# Floating metal lines and the small eigenvalues of a current-flow matrix

Steady current flows through an oxide containing metal lines. How do the small eigenvalues of the discretised problem, and the iteration bound of conjugate gradients (CG), respond when we raise the conductivity contrast, widen the lines, refine the mesh, add lines or tie a line to a contact?

## Model

Discretise $\nabla\cdot(\sigma\nabla\phi)=0$ as a connected network with $N$ unknown potentials, conductance matrix $A$ and at least one Dirichlet contact. Links have conductance $g=1$ in the oxide and $g=C$ in the metal. An island is a connected set of metal links; it *floats* if it contains no contact node. There are $m$ floating islands, and island $j$ has $n_j$ links.

Diagonal scaling replaces $A$ by $D^{-1/2}AD^{-1/2}$, with $D=\operatorname{diag}(A)$. Its eigenvalues $\lambda_1\le\lambda_2\le\dots$ solve $Au=\lambda Du$, so

$$\lambda=\frac{\sum g_{st}(u_s-u_t)^2}{\sum g_{st}(u_s^2+u_t^2)},\tag{1}$$

with sums over links and $u=0$ on contacts. Hence $0<\lambda\le2$.

## Number and size of the small eigenvalues

Let $C\to\infty$ on a fixed mesh. Scaled entries joining metal nodes to oxide nodes vanish as $C^{-1/2}$, so the matrix separates into blocks. The oxide block and the blocks of contacted islands are positive definite. Each floating island's block has one zero eigenvalue, belonging to constant $u$. Thus $m$ eigenvalues tend to zero and the rest keep positive limits.

In a small mode, $u$ tends to a constant $v_j$ on island $j$, and the oxide rows reduce to Kirchhoff's current law. Sum the rows of $Au=\lambda Du$ over island $j$. On the left the metal links cancel, leaving the leakage current $(Kv)_j$, where $K$ is the conductance matrix of the islands through the oxide. On the right each metal link counts twice. To leading order,

$$(Kv)_j=\lambda\,2n_jC\,v_j.\tag{2}$$

Since $K$ is positive definite and independent of $C$, all $m$ small eigenvalues scale as $1/C$. Each is a leakage conductance divided by a diagonal weight.

## Predictions by reasoning

Take a one-dimensional cut between two contacts, crossing $m$ lines of $n$ links each and $m+1$ oxide gaps of $p$ links each. The assumed model values are $m$ = 3, $n$ = 2, $p$ = 3 and $C$ = 10⁶. Change one thing at a time.

1. **Multiply the contrast by 100.** The weight grows at fixed leakage, so $\lambda_1$ falls by that factor.
2. **Double the line width.** The weight doubles and $\lambda_1$ halves.
3. **Halve the mesh spacing.** A common factor in the conductances cancels in (1). In link units the leakage halves and the weight doubles, so $\lambda_1$ falls to a quarter.
4. **Double the number of lines at fixed width and gap.** Three more small eigenvalues appear. The lowest mode is half a sine wave across $m+1$ gaps, so by (1) $\lambda_1$ varies roughly as $(m+1)^{-2}$, giving a factor near 0.33.
5. **Fill the first gap with metal.** The first line joins the contact and one small eigenvalue disappears. By the same rule, $\lambda_1$ rises by a factor near 1.8.

## Calculation

Each gap has conductance $1/p$, so $K=p^{-1}\operatorname{tridiag}(-1,2,-1)$. Its eigenvectors are discrete sines, and (2) gives

$$\lambda_j\simeq\frac{2}{npC}\sin^2\frac{j\pi}{2(m+1)},\qquad j=1,\dots,m.\tag{3}$$

For the base case, $\lambda_1$ = 4.88 × 10⁻⁸. The table compares (3) with diagonalisation of the full scaled matrix, which finds $m$ eigenvalues below $1/C$ in each case. Ratios are relative to the base case.

| Change | $m$ | $\lambda_1$ ratio, (3) | $\lambda_1$ ratio, full matrix | $\lambda_{m+1}$, full matrix |
|---|---|---|---|---|
| None | 3 | 1 | 1 | 0.500 |
| Higher contrast | 3 | 0.0100 | 0.0100 | 0.500 |
| Wider lines | 3 | 0.500 | 0.500 | 0.293 |
| Finer mesh | 3 | 0.250 | 0.250 | 0.134 |
| More lines | 6 | 0.338 | 0.338 | 0.500 |
| One line contacted | 2 | 1.71 | 1.71 | 0.0489 |

## Response of the CG bound

Without rounding errors, $k$ steps of diagonally preconditioned CG leave a relative energy-norm error of at most $\max_i|P(\lambda_i)|$, for any polynomial $P$ of degree $k$ with $P(0)=1$. Put $a=\lambda_{m+1}<2$ and choose

$$P(\lambda)=\frac{T_r\!\left(\frac{2+a-2\lambda}{2-a}\right)}{\cosh r\rho}\prod_{j=1}^m\left(1-\frac{\lambda}{\lambda_j}\right),\qquad \cosh\rho=\frac{2+a}{2-a},$$

where $T_r$ is the Chebyshev polynomial of degree $r$. The product removes the small eigenvalues. On $[a,2]$ each of its factors has magnitude below $2/\lambda_j$, and the Chebyshev quotient has magnitude below $2e^{-r\rho}$. A relative error $\varepsilon$ is therefore reached within

$$k=m+\left\lceil\frac{\ln(2/\varepsilon)+\sum_{j=1}^m\ln(2/\lambda_j)}{\rho}\right\rceil\tag{4}$$

steps. In this bound each floating island costs one step for its root, plus $\ln(2/\lambda_j)/\rho$ steps to offset the growth of its factor.

CG also terminates within $N$ steps, which is the tighter bound for the short chain. To evaluate (4), take instead a large model system with the small eigenvalues (3), an assumed fixed $a$ = 0.02, and $\varepsilon$ = 10⁻⁶. The bound is 73 steps without floating lines and 323 with the three base-case lines.

The bound (4) depends on the contrast only through the terms $\ln(2/\lambda_j)$, so with (3) it grows linearly in $\ln C$, apart from rounding up. The plot shows it for two, three and six floating lines at fixed $n$ = 2, $p$ = 3, $a$ = 0.02 and $\varepsilon$ = 10⁻⁶. Each floating line adds about 11.5 steps per decade of contrast, while the bound without floating lines stays at 73.

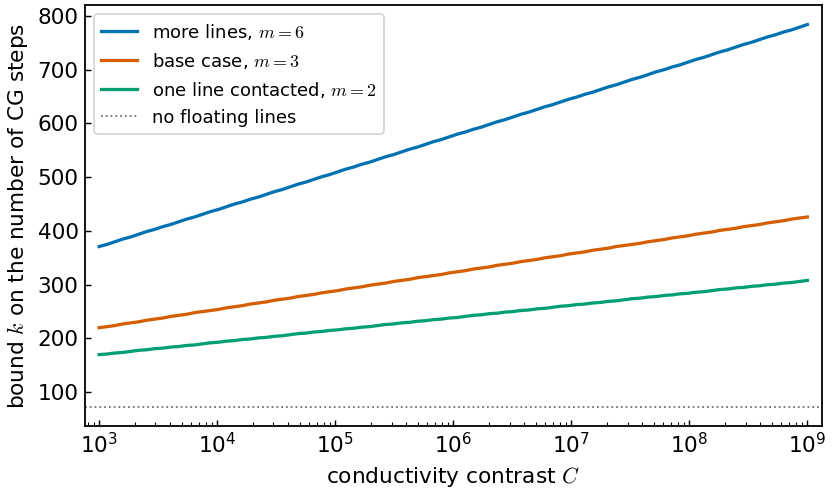

- Multiplying the contrast by a factor $f$ adds $m\ln f/\rho$ before rounding up. For $f$ = 100 this is 68.8 steps, and the bound becomes 392.
- Doubling the number of lines raises the bound to 577.
- Contacting one line lowers it to 239.